## The high-energy assumption in the Baraff–Keldysh exponent

### Premises and leading result

Consider carriers in a uniform steady field $F$ that exerts a force $qF$, with $q>0$. Let $E$ be the kinetic energy and $\mu=\cos\theta$ the cosine of the angle between momentum and force. The band is isotropic and parabolic, the carriers are non-degenerate, and all scattering is by phonons of one energy $E_p$ and occupation $N$. The matrix element is constant, so scattering is isotropic. Loss of carriers by ionisation is left out of the kinetic equation.

The function $f(E,\mu)$ is the occupancy of a state, and $\langle\cdot\rangle=\tfrac12\int_{-1}^{1}(\cdot)\,d\mu$ is an angular mean, with $\bar f=\langle f\rangle$. Each scattering rate is proportional to the density of final states, hence to the square root of the final energy. Let $\lambda$ be the free path for $E\gg E_p$. Dividing the steady Boltzmann equation by the total scattering rate in that limit gives

$$
\begin{aligned}
qF\lambda\left[\mu\,\partial_E f+\frac{1-\mu^2}{2E}\,\partial_\mu f\right]
={}&-\frac{(N+1)r_-+N r_+}{2N+1}\,f\\
&+\frac{(N+1)r_+\bar f(E+E_p)+N r_-\bar f(E-E_p)}{2N+1},
\end{aligned}
$$

where $r_\pm=\sqrt{1\pm E_p/E}$. The factor $1/(2E)$ comes from the product of speed and momentum, which is $2E$ in a parabolic band.

The leading result assumes that $E$ is large. Then $r_\pm\to1$ and the term with $\partial_\mu f$ is dropped. The remaining equation has coefficients independent of $E$, and it is solved by

$$
f\propto\frac{e^{-sE}}{1-u\mu},\qquad u=s\,qF\lambda,
$$

provided that

$$
\frac{1}{2u}\ln\frac{1+u}{1-u}=\frac{2N+1}{(N+1)e^{-sE_p}+Ne^{sE_p}} .
$$

With the further premise that the ionisation coefficient $\alpha$ is proportional to $\bar f(E_i)$ at a threshold $E_i$, its exponential factor is $e^{-sE_i}$.

For $qF\lambda\gg E_p$, both $u$ and $(2N+1)sE_p$ are small. The left side is then $1+u^2/3$ and the right side is $1+sE_p/(2N+1)$, to lowest order. This gives the Wolff limit

$$
s=\frac{3E_p}{(2N+1)(qF\lambda)^2}.
$$

For emission only, $N=0$, write

$$
G(u)=\frac{\operatorname{artanh}u}{u},\qquad y=sE_p .
$$

The condition becomes $\ln G(u)=y=uE_p/(qF\lambda)$. Since $G=\langle(1-u\mu)^{-1}\rangle$ is a mean of log-convex functions of $u$, $\ln G$ is convex. It vanishes at $u=0$, so $\ln G/u$ rises with $u$, from zero to infinity as $u$ goes from 0 to 1. There is therefore one root in this interval, and it tends to $u=1$ as $F\to0$. That is the Shockley limit, $s=1/(qF\lambda)$.

### Where the assumption enters

The large-energy assumption removes two things:

- **Energy dependence of the scattering rates.** At finite $E$, a carrier that emits has fewer final states than the limiting rate supposes, because $r_-<1$. Supply from above is enhanced, because $r_+>1$.
- **Turning of the momentum by the field.** The term with $\partial_\mu f$ moves carriers in angle. With the first field term it gives the angular mean

$$
\left\langle\mu\,\partial_E f+\frac{1-\mu^2}{2E}\partial_\mu f\right\rangle
=\frac1E\frac{d}{dE}\bigl(E\langle\mu f\rangle\bigr),
$$

as integration by parts shows. The factor $E$ inside the derivative expresses the growth of the momentum shell.

Both effects are of relative order $1/E$. Over a long energy interval a term $1/E$ in the logarithmic slope integrates to a logarithm, so the first correction is a power of energy multiplying the exponential.

### The first correction for emission only

Set $N=0$ and try

$$
f=e^{-sE}\left(\frac{E}{E_i}\right)^{a}\left[g_0(\mu)+\frac{g_1(\mu)}{E}+\dots\right],
\qquad g_0=\frac1{1-u\mu}.
$$

The leading order gives $\langle g_0\rangle=G=e^{y}$, as before. For the next order, use

$$
r_+\left(1+\frac{E_p}{E}\right)^a=1+\left(a+\tfrac12\right)\frac{E_p}{E}+\dots,\qquad
r_-=1-\frac{E_p}{2E}+\dots
$$

Collecting the terms in $1/E$ gives

$$
(1-u\mu)g_1=e^{-y}\langle g_1\rangle+\left(a+\tfrac12\right)E_p+\frac{E_p}{2}g_0
-qF\lambda\left[a\mu g_0+\frac{1-\mu^2}{2}g_0'\right],
$$

where the prime on $g_0$ is a derivative with respect to $\mu$. Multiply by $g_0$ and average. Because $e^{-y}\langle g_0\rangle=1$, the two terms in $\langle g_1\rangle$ cancel. What remains is a condition on $a$.

The averages needed are

$$
\langle g_0^2\rangle=Q\equiv\frac1{1-u^2},\qquad
\langle\mu g_0^2\rangle=\frac{dG}{du}=\frac{Q-G}{u},
$$

and, by integration by parts,

$$
\langle(1-\mu^2)g_0g_0'\rangle=\langle\mu g_0^2\rangle .
$$

The condition is therefore

$$
\left(a+\tfrac12\right)\left[qF\lambda\frac{dG}{du}-E_pG\right]=\frac{E_p}{2}Q .
$$

Multiplication by $s$ turns the bracket into $D=Q-(1+y)G$, and hence

$$
\boxed{\,a=\frac{yQ}{2\,[\,Q-(1+y)G\,]}-\frac12,\qquad y=\ln G(u).}
$$

The denominator is positive for $0<u<1$: convexity makes $d\ln G/du$ larger than $\ln G/u=E_p/(qF\lambda)$, which is the statement $D>0$.

The logarithmic slope of the angular mean at threshold is then

$$
-\left.\frac{d\ln\bar f}{dE}\right|_{E_i}=s-\frac{a}{E_i}+O(E_i^{-2}).
$$

Thus $s$ keeps its value as the coefficient of the linear term in the exponent, and the relative change of the local slope is $-a/(sE_i)$. The kinetic equation is linear and homogeneous in $f$, so it leaves the amplitude free. The correction is for this reason stated as a slope in energy.

### Two contributions of opposite sign

The condition on $a$ separates into a part from the scattering rates and a part from turning, $a=a_c+a_t$:

$$
a_c=\frac{y(G+Q)}{2D},\qquad a_t=-\frac{Q-G}{2D}.
$$

The first is positive and flattens the tail. The second is negative and steepens it. At high field $u\to0$, with $y\simeq u^2/3$, $G\simeq1+u^2/3$ and $Q\simeq1+u^2$. Then $D\simeq u^2/3$, so $a_c\to1$ and $a_t\to-1$. Their sum vanishes. Carrying the expansions one order further gives

$$
a\simeq-\frac{u^2}{10}\simeq-\frac{9}{10}\left(\frac{E_p}{qF\lambda}\right)^2 .
$$

The cancellation follows from a balance of fluxes in energy. Average the full equation for $N=0$ over angle, multiply by $E$, and integrate from $E$ to infinity, where $f$ vanishes:

$$
qF\lambda\,E\langle\mu f\rangle=\int_E^{E+E_p}\sqrt{E'(E'-E_p)}\;\bar f(E')\,dE' .
$$

The left side is the upward flux due to the field, and the right side is the downward flux due to emission, in common units. At high field the occupancy is nearly isotropic, and the part proportional to $\mu$ is $-qF\lambda\,\mu\,d\bar f/dE$. The balance becomes

$$
-\frac{(qF\lambda)^2}{3}E\frac{d\bar f}{dE}=E_pE\bar f .
$$

The factor $E$ from the growing shell on the left meets the same factor from the scattering rates on the right. It drops out, and a pure exponential with the Wolff value of $s$ is left. Keeping one of the two effects without the other would leave a spurious factor of $E$ or $1/E$.

At intermediate fields the cancellation is incomplete. The function $a(u)$ has a minimum of −0.0458 at $u=$ 0.830, and it rises through zero at $u=$ 0.973, which corresponds to $qF\lambda/E_p=$ 1.24.

The scattering-rate part $a_c$ and the turning part $a_t$ are compared with their sum $a$, plotted against $u$ for emission only ($N=0$). Each part exceeds one half in magnitude throughout the range shown, while the sum stays close to zero.

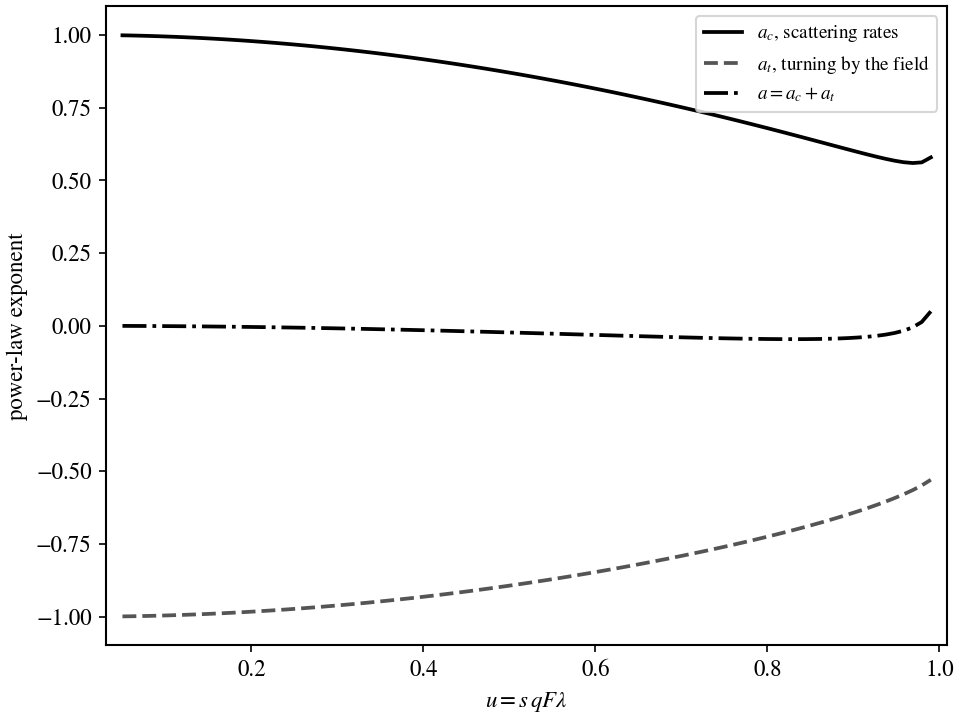

### The low-field end

As $u\to1$, $Q$ grows faster than $(1+y)G$, and the boxed formula tends to $a=(y-1)/2$. The order of limits then matters. The equation for $g_1$ leaves a multiple of $g_0$ free, because $e^{-y}\langle g_0\rangle=1$. To this order, such a multiple changes the angular mean but not the angular shape. To compare shapes at equal angular mean, take the part of $g_1$ with $\langle g_1\rangle=0$. In the forward direction, $\mu=1$, the equation for $g_1$ gives

$$
\frac{g_1(1)}{E\,g_0(1)}=\frac1E\left[\left(a+\tfrac12\right)E_p+\frac{E_p/2-qF\lambda\,a}{1-u}\right].
$$

With the low-field value of $a$, the term that grows fastest as $F\to0$ is $qF\lambda/[2(1-u)E]$. The expansion therefore requires $E\gg qF\lambda/[2(1-u)]$. From $\operatorname{artanh}u=ue^{y}$ one finds $1-u\simeq2\exp(-2ue^{y})$, which shrinks faster than any power of $F$ as $F\to0$, because $y\simeq E_p/(qF\lambda)$. At fixed $E_i$ the power-law correction thus cannot be carried to zero field.

### Size in germanium with emission only

Take $E_p$ from the compiled optical-phonon wavenumber of Ge, 300.9 cm$^{-1}$ at 300 K (Ioffe Institute). This gives $E_p=$ 37.3 meV, and the same value is used here at 77 K. The free path $\lambda=$ 7 nm and the threshold $E_i=$ 1 eV are assumed parameters, so the results below belong to this model.

At 77 K the equilibrium phonon occupation is $N=$ 0.00363. In the leading-order supply term, absorption stands to emission as $Ne^{2y}/(N+1)$. With $y$ from the emission-only equation this ratio is 0.0094 at the lowest field in the table and 0.0051 at the highest. Emission only means that this contribution is set to zero.

| $F$ (V/cm) | $qF\lambda/E_p$ | $u$ | $sE_i$ | $a_c$ | $a_t$ | $a$ | $-a/(sE_i)$ (%) |
|---|---|---|---|---|---|---|---|
| 10⁵ | 1.88 | 0.893 | 12.8 | 0.607 | −0.649 | −0.0422 | 0.33 |
| 1.5 × 10⁵ | 2.81 | 0.759 | 7.23 | 0.710 | −0.753 | −0.0435 | 0.60 |
| 2 × 10⁵ | 3.75 | 0.643 | 4.59 | 0.789 | −0.824 | −0.0349 | 0.76 |

In all three rows the net correction steepens the tail at threshold, by less than one percent of $s$. Each separate contribution is more than ten times the net one. At the highest field, the scattering-rate part taken alone would lower the slope by 17 %, and the turning part taken alone would raise it by 18 %.

The same comparison can be made for the occupancy. Between $E_i/2$ and $E_i$ the power of energy contributes a factor $2^a$. At the highest field this is 0.976, whereas the two parts separately would give 1.73 and 0.565.

The forward angular correction $g_1(1)/[E_ig_0(1)]$, with $\langle g_1\rangle=0$, is 0.22 at the lowest field and 0.083 at the highest. It is larger at the lowest field because $u$ is closer to 1 there. The angular shape thus changes by a larger fraction than the slope of the angular mean.

Under the stated premises, then, the first correction replaces $e^{-sE_i}$ by $E_i^{\,a}e^{-sE_i}$ in the dependence of $\alpha$ on threshold energy. For the fields in the table the exponent $a$ is small because the energy dependence of the scattering rates and the turning by the field nearly compensate. To retain the first correction consistently, both must be kept.